# Level shift and barrier leakage from two basis functions per subband

## Premises

I treat one $\Delta_2$ valley at a Si/Al₂O₃ interface in the effective-mass approximation, at zero in-plane momentum and without valley coupling. The oxide, $z<0$, is a flat step of height $V$ with mass $m_b$. The silicon, $z>0$, has mass $m_w$ along $z$ and potential energy $U=eFz$, with $e,F>0$. The envelope $\psi$ and $\psi'/m$ are continuous at $z=0$. I measure shifts from the hard-wall levels $E_n^0$, reached as $V\to\infty$.

## The general statement

For $E\ll V$ the tail decays with $\kappa=\sqrt{2m_bV}/\hbar$, and matching gives

$$\psi(0)=\ell\,\psi'(0^+),\qquad \ell=\frac{m_b}{m_w\kappa}.$$

If $\ell$ is short against the length on which $\psi$ varies in the well, the well solution extrapolates to a node at $z=-\ell$. Moving a hard wall there is equivalent to replacing $U(z)$ by $U(z-\ell)$, so a level falls by $\ell\langle U'\rangle_n$ to first order. By the Hellmann–Feynman theorem the barrier probability is $P_n=\partial E_n/\partial V$, and $\ell\propto V^{-1/2}$. With the field constant across the low subbands, $\langle U'\rangle_n=eF$ and

$$E_n^0-E_n\simeq\frac{eFm_b}{m_w\kappa},\qquad P_n\simeq\frac{m_b\,eF}{2m_wV\kappa}.\tag{1}$$

## The two-function model

I use the length $l=(\hbar^2/2m_weF)^{1/3}$ and the energy $\varepsilon=eFl$ as units, and define

$$x=\frac zl,\qquad r=\frac{m_w}{m_b},\qquad \lambda=\frac{\ell}{l},\qquad v=\frac V\varepsilon=\frac1{r\lambda^2}.$$

Let $-a$ be the $n$th zero of the Airy function. The hard-wall state $\varphi(x)=\mathrm{Ai}(x-a)/\mathrm{Ai}'(-a)$ has energy $E_n^0=a\varepsilon$ and obeys $\varphi''=(x-a)\varphi$, with $\varphi(0)=0$ and $\varphi'(0)=1$. Differentiation verifies

$$\int_y^\infty\varphi^2dx=\varphi'(y)^2+(a-y)\varphi(y)^2,\tag{2}$$

so $\varphi$ is normalised on $x>0$.

This state alone has neither shift nor leakage, so I add one continuous function that enters the oxide. For $a<v$ I set $q=\sqrt{(v-a)/r}$ and take

| function | oxide, $x<0$ | silicon, $x>0$ |
|---|---|---|
| $u_1$ | $0$ | $\varphi(x)$ |
| $u_2$ | $e^{qx}$ | $\varphi'(x)$ |

The overlaps are $S_{11}=1$ and $S_{12}=\int_0^\infty\varphi\varphi'dx=0$. The virial theorem gives $\int_0^\infty\varphi'^2dx=a/3$, hence

$$S_{22}\equiv s=\frac a3+\frac1{2q}.$$

The energy matrix is

$$H_{ij}=\int_0^\infty(u_i'u_j'+xu_iu_j)\,dx+\int_{-\infty}^0(ru_i'u_j'+vu_iu_j)\,dx.$$

Its first element is $H_{11}=a$, and the coupling is

$$H_{12}=\int_0^\infty(\varphi'\varphi''+x\varphi\varphi')\,dx=-\tfrac12\varphi'(0)^2-\tfrac12=-1$$

for every subband. The silicon part of $H_{22}-aS_{22}$ is $\int_0^\infty[\varphi''^2+(x-a)\varphi'^2]\,dx$. Integrating by parts with $\varphi''(0)=0$ and $\varphi'''=\varphi+(x-a)\varphi'$ turns it into $-\int_0^\infty\varphi\varphi'dx=0$. The oxide part is $(rq^2+v-a)/2q=rq$.

## Closed solution

Writing $E_n=\varepsilon(a-\delta)$, I obtain

$$\begin{pmatrix}\delta&-1\\-1&rq+s\delta\end{pmatrix}\begin{pmatrix}c_1\\c_2\end{pmatrix}=0,\qquad s\delta^2+rq\,\delta-1=0.\tag{3}$$

I keep the root that vanishes as $V\to\infty$. Its state is $u_1+\delta u_2$, which in the silicon is $\varphi$ translated by $\delta$ towards the oxide, to first order. The norm is $1+s\delta^2$ and the oxide holds $\delta^2/2q$ of it, so

$$\delta=\frac{2}{rq+\sqrt{r^2q^2+4s}},\qquad P_n=\frac{\delta^2}{2q\,(1+s\delta^2)}.\tag{4}$$

Since $rq=\sqrt{1-ra\lambda^2}/\lambda$ and $ra\lambda^2=E_n^0/V$, expansion in $\lambda$ at fixed $a$ and $r$ gives

$$\delta=\lambda\left[1+\frac{E_n^0}{V}\left(\frac12-\frac{m_b}{3m_w}\right)+O(\lambda^3)\right],\tag{5}$$

$$P_n=\frac{r\lambda^3}{2}\left[1+\frac{E_n^0}{V}\left(\frac32-\frac{m_b}{m_w}\right)+O(\lambda^3)\right].\tag{6}$$

The prefactors are $\varepsilon\lambda=eF\ell$ and $r\lambda^3/2=eF\ell/2V$, precisely the two expressions in (1). They are independent of $n$ because both the coupling $H_{12}$ and the leading diagonal term $rq\to1/\lambda$ are. The expansion requires $E_n^0/V\ll1$ and $(m_b/m_w)E_n^0/V\ll1$.

## Comparison with the full solution

Without truncating the basis, the state is $\varphi(x+\delta)$ in the silicon and $\varphi(\delta)e^{\tilde qx}$ in the oxide, where $\tilde q=\sqrt{(v-a+\delta)/r}$. Matching and (2) give

$$\frac{\varphi'(\delta)}{\varphi(\delta)}=r\tilde q,\qquad P_n=\frac1{1+2\tilde q\,(r^2\tilde q^2+a-\delta)}.\tag{7}$$

Expanding each side of the matching condition in $\delta$, I find

$$\frac1\delta-\frac{a\delta}3+\frac{\delta^2}4+O(\delta^3)=rq+\frac{\delta}{2q}+O\!\left(\frac{\delta^2}{q^3}\right).$$

Cut off after the terms linear in $\delta$, this is the quadratic (3). The first omitted term, $\delta^2/4$, lowers the level by a further $\varepsilon\lambda^4/4$ to leading order. Expanding the probability in (7) returns (6). The two functions therefore reproduce the leading terms and the first index-dependent corrections of both quantities.

## Numbers

The field in the silicon is 20 MV/m. I assume $m_w$ = 0.9 $m_e$, $m_b$ = 0.4 $m_e$ and $V$ = 2.5 eV, with $m_e$ the free-electron mass, so the results are those of this model interface. They give $l$ = 1.28 nm, $\varepsilon$ = 25.7 meV, $\kappa$ = 5.12 nm⁻¹, $\ell$ = 0.0868 nm and $\lambda$ = 0.0676.

Equation (1) predicts a fall of 1.735 meV and a barrier probability of 3.470 × 10⁻⁴ for each low subband.

| $n$ | $E_n^0$ (meV) | fall from (4) (meV) | fall from (7) (meV) | $P_n$ from (4) | $P_n$ from (7) |
|---|---|---|---|---|---|
| 1 | 60.04 | 1.7493 | 1.7494 | 3.5563 × 10⁻⁴ | 3.5561 × 10⁻⁴ |
| 2 | 105.0 | 1.7607 | 1.7608 | 3.6262 × 10⁻⁴ | 3.6259 × 10⁻⁴ |
| 3 | 141.8 | 1.7701 | 1.7703 | 3.6853 × 10⁻⁴ | 3.6848 × 10⁻⁴ |

The largest relative difference between model and full solution is 7.6 × 10⁻⁵ for the fall and 1.3 × 10⁻⁴ for the probability. The full fall exceeds (1) by 0.83% for $n=1$ and 2.0% for $n=3$. The full probability exceeds (1) by 2.5% and 6.2%, respectively.

The plot below shows the barrier probabilities from (4) and (7), each divided by the leading term (1), as the step height $V$ varies at fixed $F$ = 20 MV/m, $m_w$ = 0.9 $m_e$ and $m_b$ = 0.4 $m_e$. For a high step all three subbands approach the common value (1); as the step is lowered they rise above it, the higher subbands faster, as the term in $E_n^0/V$ in (6) predicts. The two-function model follows the full solution even where (1) fails, and lies slightly above it at the lowest steps.

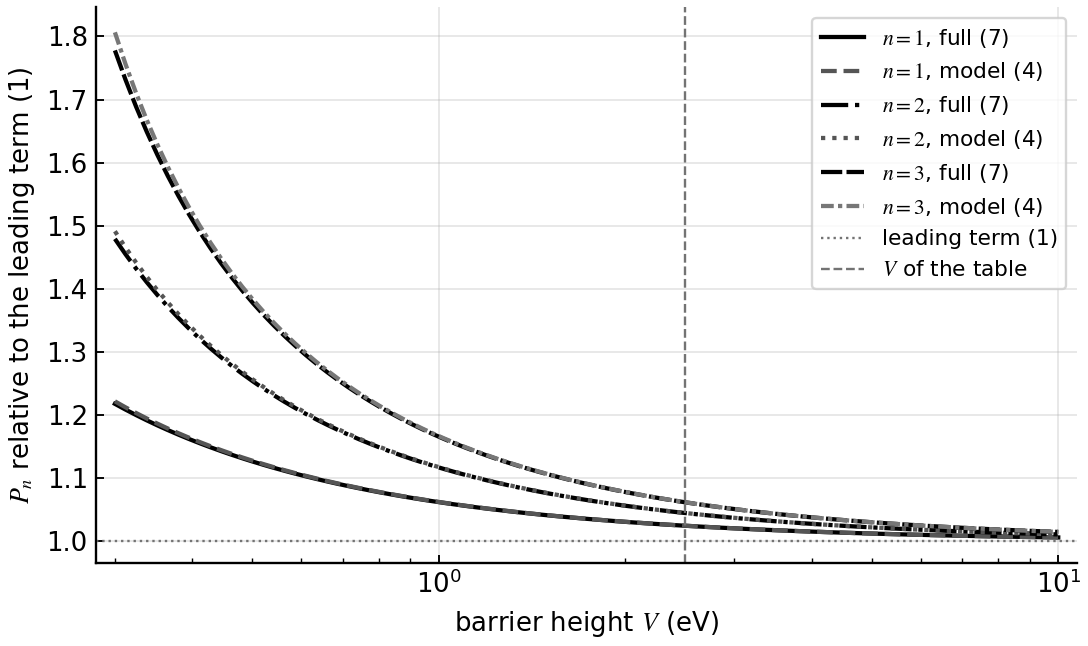

The common fall cancels in level differences. The finite step reduces the hard-wall spacing of the first two subbands, 44.9 meV, by 0.011 meV, less than a hundredth of the fall of either level.